# What is the smallest model that gives the side-contact resistance of a defective nanotube?

I have a defective nanotube whose end lies under a Pt contact of length $L$. Electrons in the tube are backscattered over a short length $\ell$ and escape into the metal over a length $\ell_c$. For incoherent transport in one subband, each contact is supposed to give

$$R_c=\frac{R_Q}{2}\sqrt{1+\frac{2\ell_c}{\ell}}\;\coth qL,\qquad q=\sqrt{\frac1{\ell_c^2}+\frac{2}{\ell\ell_c}},\qquad R_Q=\frac{h}{4e^2}.$$

Is there a model small enough to solve by hand that produces both the square root and the coth? And does $R_c$ include the quantum resistance?

---

## Answer

One scattering site and two streams of electrons, one moving each way, reproduce the formula exactly. And yes, $R_c$ includes half of $R_Q$.

### Premises

Take linear response and energy-independent scattering, and add probabilities rather than amplitudes. The subband has four equivalent channels (spin and valley). The contact covers $0\le x\le L$, and the tube ends at $x=L$, where it reflects every electron. The metal is a reservoir at zero voltage.

Let $u$ and $v$ be the electrochemical potentials of the right- and left-moving electrons, measured from the metal and divided by $-e$. The Landauer current and the mean voltage are

$$I=\frac{u-v}{R_Q},\qquad V=\frac{u+v}{2}.$$

Define $R_c=V/I$ at $x=0$. A ballistic channel leaves $u$ and $v$ unchanged, so two equal contacts joined by one have the total resistance $2R_c$. If the contact returns $v=\Gamma u$, then

$$R_c=\frac{R_Q}{2}\,\frac{1+\Gamma}{1-\Gamma}.$$

A contact that absorbs everything ($\Gamma=0$) therefore has $R_c=R_Q/2$.

### One site

Replace the contact by a symmetric site that transmits with probability $t>0$, reflects with probability $r\ge0$, and passes the electron to the metal with probability $a=1-t-r>0$. Electrons supplied by the metal carry zero voltage and drop out. With primes marking the right side of the site,

$$u'=tu+rv',\qquad v=ru+tv'.$$

The closed end imposes $v'=u'$. Summing the bounces between site and end gives

$$\Gamma=r+t^2(1+r+r^2+\dots)=r+\frac{t^2}{1-r},$$

so that

$$R_c=\frac{R_Q}{2}\,\frac{1+t^2-r^2}{(1-r)^2-t^2}.\tag{1}$$

To find the coth in this, introduce $J=(u-v)/2=R_QI/2$ and solve the site equations for the left side:

$$\begin{pmatrix}V\\J\end{pmatrix}=M\begin{pmatrix}V'\\J'\end{pmatrix},\qquad M=\frac1{2t}\begin{pmatrix}C&A\\B&C\end{pmatrix},$$

$$A=(1+r)^2-t^2,\qquad B=(1-r)^2-t^2,\qquad C=1+t^2-r^2.$$

Here $A\ge B>0$ and $C^2-AB=4t^2$. We can thus define $\theta>0$ by $\cosh\theta=C/2t$ and set $Z=\sqrt{A/B}$, which gives

$$M=\begin{pmatrix}\cosh\theta&Z\sinh\theta\\Z^{-1}\sinh\theta&\cosh\theta\end{pmatrix}.$$

The closed end means $J'=0$, and (1) becomes

$$R_c=\frac{R_Q}{2}\,Z\coth\theta.\tag{2}$$

The coth comes from the vanishing current at the end. The factor $Z$ exceeds 1 when the site reflects, because $A-B=4r$.

### Comparison with the continuous contact

Now let $1/\ell$ and $1/\ell_c$ be uniform probabilities per unit length for reversal and escape:

$$\frac{du}{dx}=-\frac{u-v}{\ell}-\frac{u}{\ell_c},\qquad -\frac{dv}{dx}=\frac{u-v}{\ell}-\frac{v}{\ell_c}.$$

Their sum and difference give

$$\frac{d}{dx}\begin{pmatrix}V\\J\end{pmatrix}=-K\begin{pmatrix}V\\J\end{pmatrix},\qquad K=\begin{pmatrix}0&1/\ell_c+2/\ell\\1/\ell_c&0\end{pmatrix}.\tag{3}$$

Since $K^2=q^2\mathbb 1$, the matrix that takes the values at $x=L$ to those at $x=0$ is $e^{KL}=\mathbb 1\cosh qL+(K/q)\sinh qL$. This is the one-site matrix $M$ with

$$\theta=qL,\qquad Z=q\ell_c=\sqrt{1+2\ell_c/\ell},$$

and (2) is your formula.

The equivalent site follows from $A-B=4r$ and $A+B+2C=4$:

$$t=\frac{2Z}{D},\qquad r=\frac{(Z^2-1)\sinh\theta}{D},\qquad D=2Z\cosh\theta+(Z^2+1)\sinh\theta.$$

The remainder $a=2[Z(\cosh\theta-1)+\sinh\theta]/D$ is positive, so these are valid probabilities for every $L>0$.

### Numbers

As a model of your contact, assume $\ell$ = 5 nm and $\ell_c$ = 60 nm. The results belong to this model and are not measured properties of Pt. With $R_Q/2$ = 3.23 kΩ, we get $Z$ = 5 and $1/q$ = 12 nm.

| $L$ (nm) | $t$ | $r$ | $a$ | One site, (1) (kΩ) | General formula (kΩ) | No backscattering (kΩ) |
|---|---|---|---|---|---|---|
| 5 | 0.454 | 0.467 | 0.0789 | 40.9 | 40.9 | 38.8 |
| 20 | 0.107 | 0.653 | 0.240 | 17.3 | 17.3 | 10.0 |
| 100 | 1.34 × 10⁻⁴ | 0.667 | 0.333 | 16.1 | 16.1 | 3.47 |

### From ballistic to diffusive

**Ballistic limit.** For $\ell\to\infty$ we have $Z=1$, $r=0$ and $t=e^{-L/\ell_c}$. Then $R_c=(R_Q/2)\coth(L/\ell_c)$, which is the last column.

**Diffusive limit.** Equation (3) describes a transmission line, $dV/dx=-\rho I$ and $dI/dx=-gV$, with

$$\rho=R_Q\left(\frac1\ell+\frac1{2\ell_c}\right),\qquad g=\frac{2}{R_Q\ell_c},\qquad R_c=\sqrt{\frac{\rho}{g}}\,\coth\left(L\sqrt{\rho g}\right).$$

For $\ell\ll\ell_c$, $\rho$ reduces to the diffusive resistance per length $R_Q/\ell$. At $L$ = 20 nm this replacement gives 17.1 kΩ, which is 1.5% below the full result.

**What the defects cost.** Write (2) as

$$R_c=\frac{R_Q\ell_c}{2L}\,\theta\coth\theta.$$

The derivative of $\theta\coth\theta$ is $(\sinh2\theta-2\theta)/(2\sinh^2\theta)>0$, so shortening $\ell$ at fixed $L$ and $\ell_c$ raises $R_c$. For $qL\ll1$ the resistance approaches $R_Q\ell_c/2L$, independent of $\ell$. For $qL\gg1$ it saturates at $ZR_Q/2$, here 16.1 kΩ. In the model, backscattering multiplies the resistance by 1.05 at $L$ = 5 nm and by 4.66 at $L$ = 100 nm, and the factor tends to $Z$ as $L\to\infty$.

The two curves of $R_c$ against $L$ fall together as $1/L$ for short contacts and then part: with backscattering the resistance levels off at $ZR_Q/2$ once $L$ exceeds $1/q$ = 12 nm, while without it the fall continues past $L=\ell_c$ toward $R_Q/2$. Both curves use $\ell_c$ = 60 nm, and the upper one has $\ell$ = 5 nm. The points are the one-site values (1) from the table, which lie on the curve of the general formula.

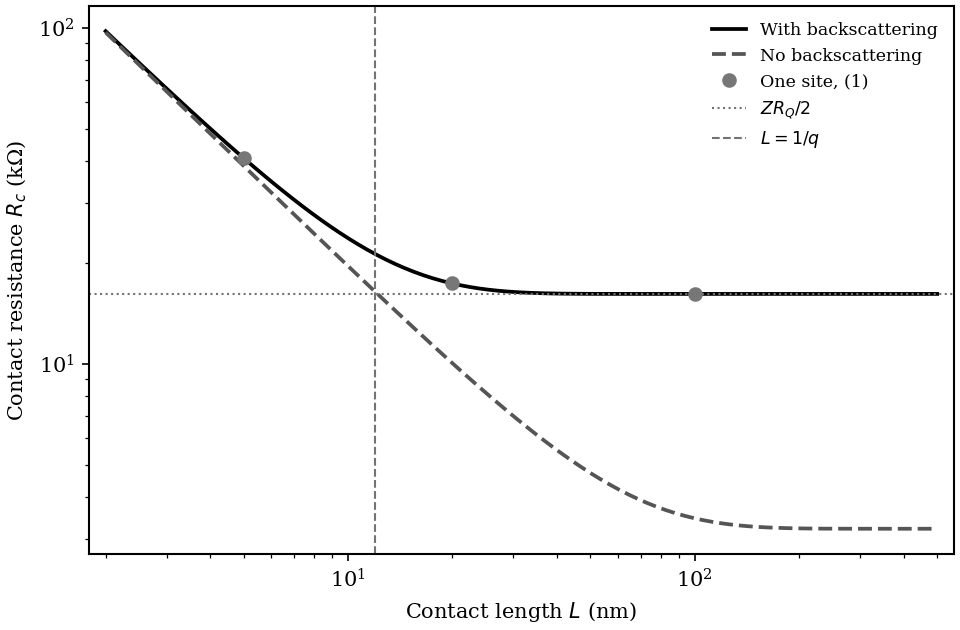

